# A diffusivity from a length and a time

An electric current pushes metal atoms along an interconnect line towards the anode, leaving the cathode end in growing tension. If the line is short, the stress gradient stops the drift before a void can form. One experiment can therefore sort lines by length into those that form voids and those that never do. Another can time the first void in long lines.

The curves come from a one-dimensional model of stress evolution in a confined line, initially stress-free, with parameters close to those used for copper. A void nucleates when the cathode stress reaches $\sigma_c$.

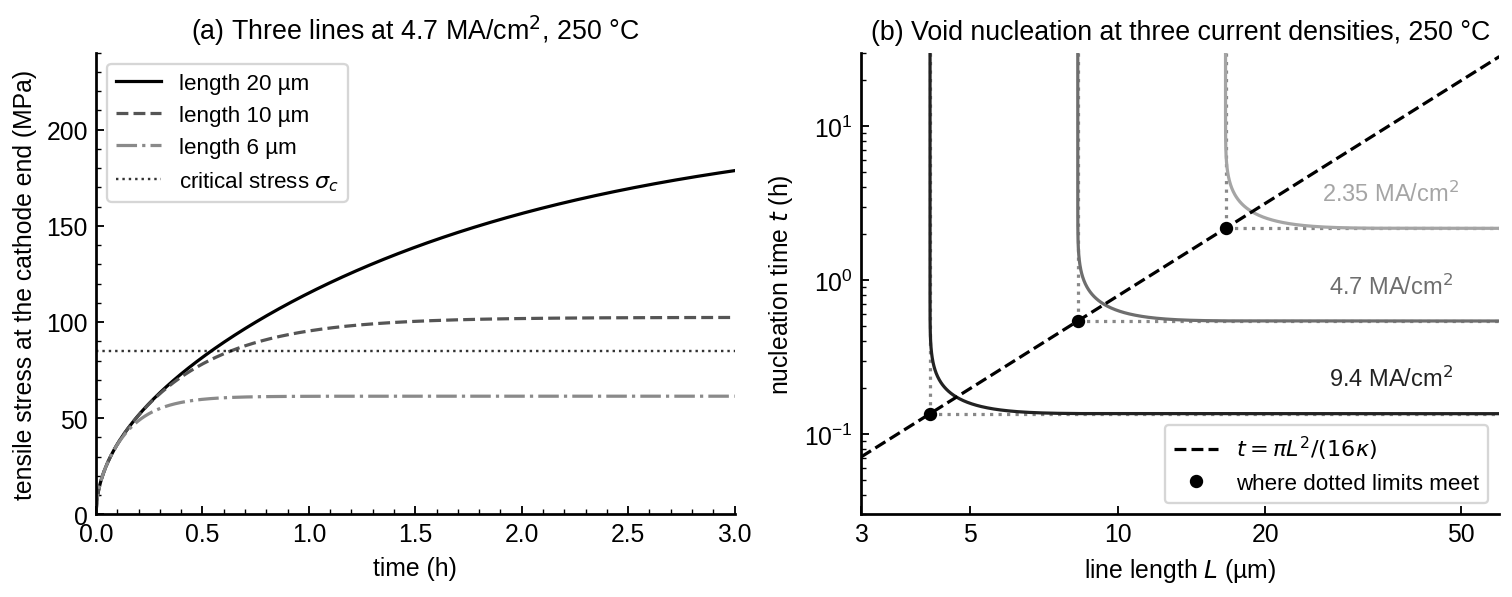

In panel (b), each vertical dotted line marks a threshold length $L_c$, and each horizontal one a long-line nucleation time $t_\infty$. By eye, lengths can be read to about 3 % and times to about 5 %.

| Current density (MA/cm²) | $L_c$ (µm) | $t_\infty$ (h) | $L_c^2/t_\infty$ (µm²/h) |
|---|---|---|---|
| 9.4 | 4.2 | 0.14 | 130 |
| 4.7 | 8.3 | read in (a) | your quotient |
| 2.35 | 17 | 2.2 | 130 |

The missing time is where the solid curve in panel (a) crosses the dotted stress line. The middle plateau in (b) lies at the same time. Divide 69 µm² by your reading, and the quotient should match the other two within reading error.

## What the last column measures

From the top row to the bottom, the length grows fourfold and the time about sixteenfold, yet the quotient stays put. Both quantities depend on the critical stress divided by the driving force of the current: the length linearly, the time quadratically. In the quotient that ratio cancels, leaving only the stress diffusivity $\kappa$, which sets how fast stress spreads along the line:

$$\kappa=\frac{\pi}{16}\,\frac{L_c^2}{t_\infty}\approx 0.196\times130\approx 25\ \text{µm}^2/\text{h}.$$

The dashed line in (b) is this relation, which is why it runs through all three dots. A survival test and a clock, used at the same current density and temperature, thus yield a transport coefficient without knowledge of the critical stress, the resistivity or the effective charge of the atoms. A uniform initial stress would cancel too, since it shifts the stress still to be built up equally in both experiments.

## Which lines to use

The solid curves in (b) round off the dotted corners, so the two tests need different lines. For the clock, take lines at least twice as long as $L_c$, where the curve is already flat. The 10 µm line in (a) is too short: it reaches $\sigma_c$ visibly later than the 20 µm line, and its time would make $\kappa$ too small. For the threshold, patience matters: just to the right of each vertical dotted line, nucleation takes many times $t_\infty$, and a test stopped early counts such lines as immune.

Timing: the run behind this needed 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
